When a crystal approaches a ferroelectric instability, the spring that holds its positive and negative ions in place weakens, and a polar vibration slows down. Only the transverse form of that vibration softens fully. In the longitudinal form, the ions move along the wave vector and pile up bound charge, whose electric field pulls them back. The figure shows both forms for rutile, TiO₂, polarised along its $c$ axis, in a harmonic one-mode model. The spring is varied while the ions' coupling to the field and the electronic screening stay fixed.

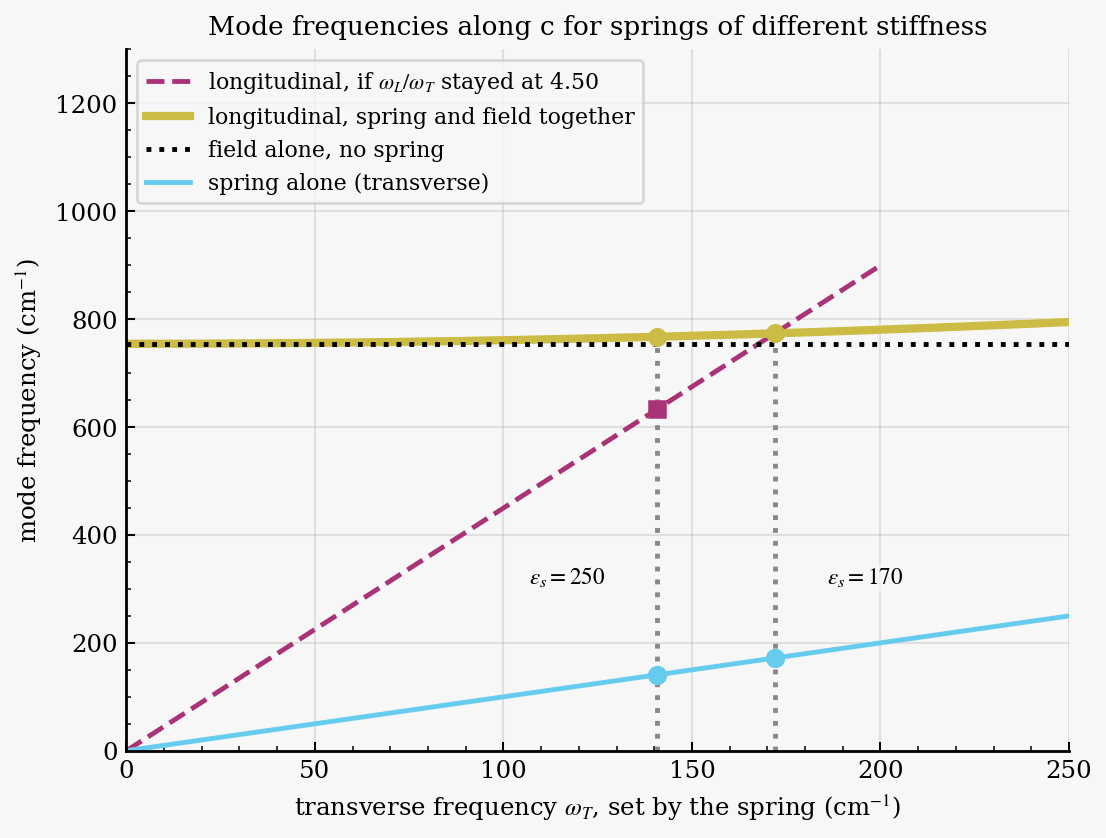

Follow the blue and yellow curves to the left edge. The spring is gone there, a limit that real rutile does not reach on cooling, and the height at which yellow meets the axis is due to the field alone.

Stiffnesses add, so frequencies add as squares:

$$\omega_L^2=\omega_T^2+\omega_{\text{field}}^2 .$$

At the right edge, blue stands at about a third of the dotted line's height. The spring therefore adds only a ninth to the squared frequency, and lifts yellow above the dotted line by about 5%. A restoring force that contributes so little can vanish without taking the longitudinal mode with it.